QUESTION

A clean wafer is exposed to air that carries dibutyl phthalate (DBP, species 1) and dioctyl phthalate (DOP, species 2). Both compete for the same surface sites. In the model below, DBP coverage rises to a maximum and then falls as DOP takes its place. How does the time T of this maximum respond when one condition is changed?

(a) The air is diluted so that both vapour concentrations are halved.
(b) The DOP concentration alone is halved.
(c) The DBP concentration alone is halved.
(d) Both desorption rates rise by the same amount c.
(e) The DOP desorption rate rises but stays below that of DBP.
(f) The DOP desorption rate rises above that of DBP.

MODEL AND BASELINE

Let θ₁ and θ₂ be the fractions of sites occupied by DBP and DOP. Each molecule takes one site, and both coverages are zero at t = 0:

dθ₁/dt = a₁(1 − θ₁ − θ₂) − d₁θ₁
dθ₂/dt = a₂(1 − θ₁ − θ₂) − d₂θ₂

The four rates are positive and constant in time. Each adsorption rate a is taken as proportional to the concentration of its own vapour, and the desorption rates d as independent of the concentrations.

The baseline rates are assumed parameters, so the numerical results belong to this model and are not measured properties of the two phthalates:

a₁ = 4 × 10⁻⁴ s⁻¹, a₂ = 10⁻⁴ s⁻¹
d₁ = 2 × 10⁻⁴ s⁻¹, d₂ = 2 × 10⁻⁵ s⁻¹

THE CRITERION

Write v₁ = dθ₁/dt and v₂ = dθ₂/dt. Differentiating the rate equations gives

dv₁/dt = −(a₁ + d₁)v₁ − a₁v₂
dv₂/dt = −a₂v₁ − (a₂ + d₂)v₂

with v₁(0) = a₁ and v₂(0) = a₂. The solutions are sums of e^(−pt) and e^(−mt), where p > m are the two relaxation rates. Define

δ = d₁ − d₂, u = p − d₂, w = m − d₂.

Subtracting d₂ from the diagonal of the rate matrix shows that u and w are the roots of

f(λ) = λ² − sλ + a₂δ, with s = a₁ + a₂ + δ.

Hence u + w = s, uw = a₂δ and u − w = q, where

q = √(s² − 4a₂δ) = √((a₁ + δ − a₂)² + 4a₁a₂) > 0.

The initial slope of v₁ is −a₁(a₁ + a₂ + d₁) = −a₁(p + m − d₂). Together with v₁(0) = a₁ it fixes both coefficients:

v₁ = (a₁/q)[u e^(−pt) − w e^(−mt)].

If d₁ > d₂, then uw and u + w are both positive, so u > w > 0. The rate v₁ starts positive, crosses zero once and is negative afterwards. The crossing is the maximum of θ₁:

T = ln(u/w)/q = ln[(p − d₂)/(m − d₂)]/(p − m).

If d₁ ≤ d₂, then u > 0 and w ≤ 0. Now v₁ is positive at all times, and there is no maximum. DBP therefore overshoots if and only if d₁ > d₂. The adsorption rates affect the time of the maximum but not its existence.

PREDICTION BY REASONING

The formula for T contains three quantities: a₁, a₂ and δ. Raising any one of them shortens T, as the next two steps show.

Step 1: raise a₂ or δ. Differentiating f(λ) = 0 with respect to a₂ gives

∂u/∂a₂ = (u − δ)/q, ∂w/∂a₂ = (δ − w)/q.

Since f(δ) = −a₁δ < 0, δ lies between w and u, and both derivatives are positive. The polynomial f is unchanged when a₂ and δ are swapped, so u and w also rise with δ. Furthermore,

1/T = (u − w)/ln(u/w) = ∫₀¹ uˣ w¹⁻ˣ dx,

which grows with u and with w. T therefore falls.

Step 2: raise a₁. The product uw stays fixed while the sum u + w grows. With u = g eʸ and w = g e⁻ʸ, g is fixed and y grows, because u + w = 2g cosh y. Then 1/T = g sinh(y)/y. The power series of sinh(y)/y has no negative coefficients, so 1/T grows and T falls.

A scaling rule bounds the size. Multiplying a₁, a₂ and δ together by k divides T by k. If k < 1 and at least one of the three is left above k times its old value, with none below it, the new time is less than T/k.

The predictions follow:

(a) Later, but by less than a factor of 2, because δ is not halved.
(b), (c) Later, but by less than in (a), because one adsorption rate keeps its full value.
(d) No change in T. The rate matrix gains c on its diagonal, so v₁ is multiplied by e^(−ct), which does not move its zero. The peak is lower, because the positive v₁ before T is reduced.
(e) Later, because δ shrinks. The factor is less than the old δ divided by the new δ.
(f) The maximum disappears, because δ is negative.

CALCULATION

For the baseline, δ = 1.80 × 10⁻⁴ s⁻¹, s = 6.80 × 10⁻⁴ s⁻¹ and q = 6.25 × 10⁻⁴ s⁻¹. This gives u = 6.52 × 10⁻⁴ s⁻¹ and w = 2.76 × 10⁻⁵ s⁻¹, and hence

T = ln(u/w)/q = 5060 s.

Integrating v₁ from 0 to T gives the peak coverage:

θ₁(T) = (a₁/q)[u(1 − e^(−pT))/p − w(1 − e^(−mT))/m] = 0.521.

Setting both rate equations to zero gives the final coverage:

θ₁(∞) = a₁d₂/(a₁d₂ + a₂d₁ + d₁d₂) = 0.250.

For the changes, take c = 10⁻⁴ s⁻¹ in (d), d₂ = 1.5 × 10⁻⁴ s⁻¹ in (e) and d₂ = 3 × 10⁻⁴ s⁻¹ in (f). All other rates keep their baseline values. Recomputing s, q, u and w in each case gives:

Case | T in s | T relative to baseline
Baseline | 5060 | 1
(a) both vapours halved | 7560 | 1.49
(b) DOP halved | 6220 | 1.23
(c) DBP halved | 5960 | 1.18
(d) both desorption rates raised | 5060 | 1
(e) d₂ raised, still below d₁ | 7660 | 1.51
(f) d₂ raised above d₁ | no maximum | none

In (a) the delay stays below the predicted factor of 2. Cases (b) and (c) lie between the baseline and (a), and for these rates halving DOP delays the peak more than halving DBP.

In (d) the time is unchanged, while the peak coverage drops from 0.521 to 0.467.

In (e) the bound on the factor is 3.60, and the calculated factor is 1.51.

In (f), u = 4.24 × 10⁻⁴ s⁻¹ and w = −2.36 × 10⁻⁵ s⁻¹. With w negative, both terms in v₁ are positive, and DBP coverage rises throughout towards its final value.

The time T of the DBP maximum is plotted against d₂ below d₁, with d₁ fixed at 2 × 10⁻⁴ s⁻¹, for the baseline adsorption rates a₁ = 4 × 10⁻⁴ s⁻¹ and a₂ = 10⁻⁴ s⁻¹ and for both of these halved. Both curves rise with d₂ and steepen sharply as it approaches d₁, where the maximum is lost. Halving both vapours delays the maximum at every d₂ shown.

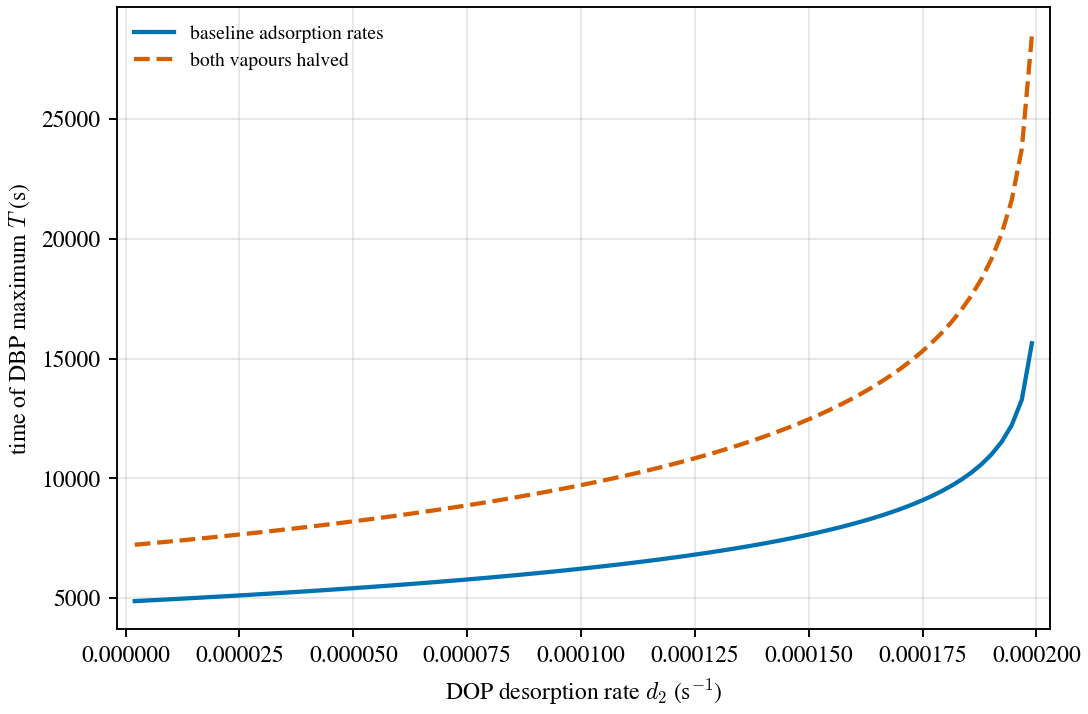

ANSWER

Cleaner air delays the DBP maximum but cannot remove it while both vapours remain present and the desorption rates are unchanged. An equal rise in both desorption rates lowers the maximum without moving it in time. Raising the DOP desorption rate towards that of DBP delays the maximum, and once the two rates are equal the maximum is gone.